# Henry's law and its saturation for hydrogen molecules in silica

**Lecturer:** We want the concentration $C$ of dissolved $\mathrm{H_2}$ molecules in silica in equilibrium with a gas in which hydrogen has the partial pressure $p$. The premises are these. The silica has $N_s$ equivalent interstitial sites per volume. Each site is empty or holds one molecule, and molecules on different sites do not interact. The cages are rigid, and hydrogen that has reacted with the network is not counted in $C$.

**Student:** Relative to what do you measure the energy of a dissolved molecule?

**Lecturer:** The zero is the potential energy of a molecule in the gas, far from the silica. $E_s$ is the potential energy at the minimum of the cage, with the molecule in its most favourable orientation, so a negative $E_s$ means attraction. The bond vibration and the electronic state are taken to be the same in gas and cage. Their common factor cancels, and I leave it out on both sides. Zero-point energy of the motion in the cage goes into the site partition function $q_\text{site}$, not into $E_s$.

## Problem 1: How full is a site?

**Lecturer:** A molecule in a site has states of energy $E_s+\varepsilon_j$, and $q_\text{site}=\sum_j e^{-\varepsilon_j/kT}$. Find the mean occupancy $\theta$ at temperature $T$ and chemical potential $\mu$.

**Solution.** A site exchanges energy and molecules with its surroundings. A state with $n$ molecules and energy $E$ therefore has the weight $e^{(n\mu-E)/kT}$. The empty site has weight 1. With $\lambda=e^{\mu/kT}$, the occupied states together have the weight

$$z=\lambda\,q_\text{site}\,e^{-E_s/kT}.$$

The probability of finding the site occupied is its share of the total weight:

$$\theta=\frac{z}{1+z}.$$

**Student:** You looked at one site. Molecules can be spread over many sites in many ways. Where is that entropy?

**Lecturer:** Count it for $M$ sites. There are $\binom{M}{n}$ ways to place $n$ molecules, so the grand sum is

$$\Xi=\sum_{n=0}^{M}\binom{M}{n}z^n=(1+z)^M .$$

The mean number of molecules is

$$\langle n\rangle=z\,\frac{\partial\ln\Xi}{\partial z}=\frac{Mz}{1+z}.$$

Dividing by $M$ gives the same $\theta$. The placement entropy is contained in the independence of the sites.

## Problem 2: What does the gas impose?

**Lecturer:** Treat the gas as ideal, with classical translation and Boltzmann statistics. A molecule of mass $m$ has the rotational partition function $q_\text{rot,gas}$. Express $\lambda$ through the pressure.

**Solution.** One molecule in a volume $V$ has the translational partition function

$$\frac{V}{h^3}\left(\int_{-\infty}^{\infty}e^{-u^2/2mkT}\,du\right)^3=\frac{V}{\Lambda^3},\qquad \Lambda=\frac{h}{\sqrt{2\pi mkT}},$$

where $u$ is one momentum component. Its full partition function is $q=Vq_\text{rot,gas}/\Lambda^3$. For $n$ indistinguishable molecules the partition function is $q^n/n!$, and the grand sum is

$$\Xi_\text{gas}=\sum_{n=0}^{\infty}\frac{(\lambda q)^n}{n!}=e^{\lambda q}.$$

Hence $\langle n\rangle=\lambda\,\partial\ln\Xi_\text{gas}/\partial\lambda=\lambda q$. The ideal gas law gives $\langle n\rangle=pV/kT$, so

$$\lambda=\frac{p\,\Lambda^3}{kT\,q_\text{rot,gas}}.$$

**Student:** Forming gas also contains nitrogen. Shouldn't the total pressure stand here?

**Lecturer:** In an ideal mixture the grand sum is a product, $e^{\lambda q}e^{\lambda'q'}$, with primes for nitrogen. Differentiating its logarithm with respect to the hydrogen $\lambda$ leaves $\lambda q$ as before. The number of hydrogen molecules fixes the hydrogen partial pressure, so $p$ is that partial pressure.

## Problem 3: Join the two

**Lecturer:** In equilibrium $\mu$, and hence $\lambda$, is equal in gas and silica. Find $C(p)$ and its limits.

**Solution.** Insert the gas value of $\lambda$ into $z$:

$$z=\frac{p\,\Lambda^3}{kT}\,\frac{q_\text{site}}{q_\text{rot,gas}}\,e^{-E_s/kT}=\frac{p}{p_0}.$$

This defines the pressure

$$p_0(T)=kT\left(\frac{2\pi mkT}{h^2}\right)^{3/2}\frac{q_\text{rot,gas}}{q_\text{site}}\,e^{E_s/kT}.$$

With $C=N_s\theta$ and $\theta=z/(1+z)$,

$$C=\frac{N_s\,p}{p+p_0(T)}.$$

For $p\ll p_0$ this becomes Henry's law, $C_\mathrm{H}=N_s\,p/p_0$. For $p\gg p_0$ it approaches $N_s$. At $p=p_0$ half of the sites are filled.

The full result follows Henry's straight line at low pressure, bends away from it around $p=p_0$ and levels off towards $N_s$, while Henry's law keeps rising past the number of available sites. Plotted are $C/N_s$ and $C_\mathrm{H}/N_s$ against $p/p_0$ at fixed temperature, both axes logarithmic. In these ratios the curves are the same for any values of $N_s$ and $p_0$.

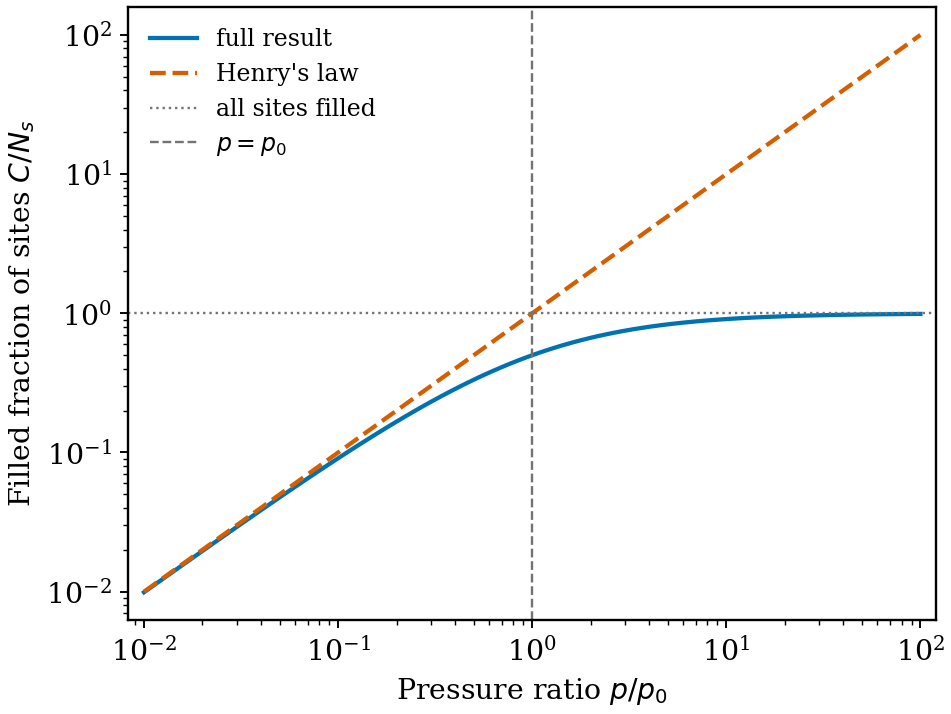

**Student:** The exponent worries me. A Boltzmann factor has a minus sign, and you have $e^{+E_s/kT}$.

**Lecturer:** $p_0$ stands in the denominator of Henry's law. Lower $E_s$, and $p_0$ falls while $C$ rises. The concentration carries $e^{-E_s/kT}$, as you expect.

**Student:** And how small is "much smaller"?

**Lecturer:** Divide the two expressions:

$$\frac{C_\mathrm{H}}{C}=\frac{p+p_0}{p_0}=1+\frac{p}{p_0}.$$

Henry's law overestimates $C$ by the fraction $p/p_0$. You choose the tolerance, and that ratio tells you whether you meet it.

**Student:** Silica glass is disordered. Suppose the sites are not equivalent. Does Henry's law collapse?

**Lecturer:** Let there be $N_i$ sites per volume of kind $i$, each kind with its own $p_{0,i}$. Problem 1 applies to each kind separately:

$$C=\sum_i\frac{N_i\,p}{p+p_{0,i}}.$$

For a finite number of kinds, the slope at $p=0$ is $\sum_i N_i/p_{0,i}$. The linear law survives at low pressure, with this sum in place of $N_s/p_0$. The approach to saturation is then a sum of terms with different half-filling pressures. We return to equivalent sites.

## Problem 4: What is inside $q_\text{site}$?

**Lecturer:** Let the centre of the molecule vibrate harmonically with the same angular frequency $\omega$ in three directions. Let the molecular axis, at angle $\vartheta$ to a cage axis, feel the potential $W\sin^2\vartheta$ with $W>0$. Vibration and rotation are independent, and rotation is classical in both gas and cage. Find $q_\text{site}/q_\text{rot,gas}$.

**Solution.** Start with the vibration. One oscillator has levels $(j+\tfrac12)\hbar\omega$, and a geometric series gives

$$q_\text{vib}=\sum_{j=0}^{\infty}e^{-(j+1/2)x}=\frac{1}{2\sinh(x/2)},\qquad x=\frac{\hbar\omega}{kT}.$$

The three directions contribute $q_\text{vib}^3$.

For the rotation, let $I$ be the moment of inertia. The kinetic energy is $p_\vartheta^2/2I+p_\varphi^2/(2I\sin^2\vartheta)$, and integrating its Boltzmann factor over both momenta gives $2\pi IkT\sin\vartheta$. This factor is the same in gas and cage. So are $h^2$, the nuclear-spin weight and the symmetry number, because the potential does not change when the two ends of the molecule are exchanged. What remains is the average of the potential's Boltzmann factor over all orientations:

$$A=\frac12\int_0^\pi e^{-w\sin^2\vartheta}\sin\vartheta\,d\vartheta=\int_0^1e^{-w(1-v^2)}\,dv,\qquad w=\frac{W}{kT},$$

with $v=\cos\vartheta$. Together,

$$\frac{q_\text{site}}{q_\text{rot,gas}}=A\,q_\text{vib}^3=\frac{A}{[2\sinh(x/2)]^3}.$$

**Student:** An orienting potential holds the molecule in place. I would have expected it to increase the solubility, but your integrand is at most 1, so $A<1$.

**Lecturer:** Look at what is held fixed. $E_s$ belongs to the best orientation. A larger $W$ at fixed $E_s$ does not deepen that minimum. It raises the energy of the other orientations, so fewer of them contribute, $q_\text{site}$ falls and $p_0$ rises.

**Student:** Suppose I quote the site energy from the lowest vibrational level instead. Do I get another solubility?

**Lecturer:** Your energy is $E_s'=E_s+\tfrac32\hbar\omega$. Your vibrational sum must then start from zero, which gives $(1-e^{-x})^{-3}=e^{3x/2}q_\text{vib}^3$. The two changes cancel in $q_\text{site}e^{-E_s/kT}$. An error arises if you take $E_s'$ and keep the zero-point energy in $q_\text{site}$, because it is then counted twice.

**Student:** One more objection. Dissolving a classical molecule in a classical cage should not need Planck's constant, yet $p_0$ contains $h$.

**Lecturer:** Take the classical limit and see. For $x\to0$, $q_\text{vib}\to kT/\hbar\omega$, and

$$p_0\to\frac{kT}{A\,v_c}\,e^{E_s/kT},\qquad v_c=\left(\frac{2\pi kT}{m\omega^2}\right)^{3/2}.$$

Planck's constant has cancelled. The volume $v_c$ is the integral of $e^{-m\omega^2r^2/2kT}$ over space, which is the effective volume open to the molecule's centre. With quantised vibration, $p_0$ is larger than this limit by the factor $[2\sinh(x/2)/x]^3$, which exceeds 1 for every $x>0$.

## Problem 5: Forming gas at 400 °C

**Lecturer:** Silica is in equilibrium with forming gas at 400 °C and a total pressure of 1 atm. The gas is 10 % hydrogen by mole, and the rest is nitrogen. The molecular mass of hydrogen is 2.016 amu. For a model silica, assume $N_s=$ 1 × 10²¹ cm⁻³, $E_s=$ −100 meV, $\hbar\omega=$ 25 meV and $W=$ 30 meV. Assume also that nitrogen does not enter these sites. Find the concentration of dissolved hydrogen, and decide whether Henry's law suffices for a tolerance of 1 %.

**Solution.** The temperature is 673.15 K and $kT=$ 58.0 meV. The hydrogen partial pressure is the mole fraction times the total pressure. The formulas of Problems 2 to 4 then give:

| Quantity | Value |
|---|---|
| Partial pressure $p$ | 10.1 kPa |
| Thermal wavelength $\Lambda$ | 0.474 Å |
| Vibrational factor $q_\text{vib}^3$ | 12.2 |
| Orientation factor $A$ | 0.717 |
| Ratio $q_\text{site}/q_\text{rot,gas}$ | 8.75 |
| Energy factor $e^{E_s/kT}$ | 0.178 |
| Half-filling pressure $p_0$ | 1.78 GPa |
| Occupancy $\theta$ | 5.69 × 10⁻⁶ |
| Concentration $C$ | 5.69 × 10¹⁵ cm⁻³ |

The fractional excess of Henry's law is $p/p_0=$ 5.69 × 10⁻⁶. This is below the tolerance, so $C_\mathrm{H}=N_sp/p_0$ suffices for the model.

**Student:** The energy is attractive and there are plenty of sites. Why is just one site in 1.76 × 10⁵ filled?

**Lecturer:** Because a molecule gives up its freedom in the gas. Compare the concentration in the silica with that in the gas, $p/kT$. In Henry's range the ratio is

$$\frac{C_\mathrm{H}}{p/kT}=\frac{N_s\,kT}{p_0}=N_s\Lambda^3\,\frac{q_\text{site}}{q_\text{rot,gas}}\,e^{-E_s/kT}.$$

Here it is 0.00522. The factor $N_s\Lambda^3$ is 1.06 × 10⁻⁴. The cage motion and the attraction multiply it by 8.75 and 5.61, and the product is still below 1.

**Student:** You assumed $E_s$. What if it is 50 meV higher?

**Lecturer:** With everything else fixed, $p_0$ is multiplied by $e^{\Delta E/kT}=$ 2.37, where $\Delta E$ is your shift. In Henry's range the concentration is divided by the same factor. That is why the result belongs to the assumed model and not to a particular oxide.

**Student:** And $p_0$ itself? I do not trust the ideal gas law at 1.78 GPa.

**Lecturer:** You need not. Define the fugacity $f$ of hydrogen by

$$\lambda=\frac{f\,\Lambda^3}{kT\,q_\text{rot,gas}}.$$

For the ideal gas $f=p$. The site calculation used $\lambda$ and not the gas law, so without ideality

$$C=\frac{N_s\,f}{f+p_0(T)}.$$

Thus $p_0$ is the fugacity at which half of the model's sites are filled. Henry's law written with $f$ reaches an excess of 1 % at $f=$ 17.8 MPa.

**Student:** Last try. What if nitrogen did compete for the sites?

**Lecturer:** Then a site has a third possibility, with weight $z'=p'/p_0'$, where $p'$ is the nitrogen partial pressure and $p_0'$ is its own half-filling pressure. The total weight is $1+z+z'$, and

$$C=N_s\,\frac{p/p_0}{1+p/p_0+p'/p_0'}.$$

Nitrogen lowers the hydrogen concentration by occupying sites. Setting $z'=0$, as the model does, restores $C=N_s\,p/(p+p_0)$.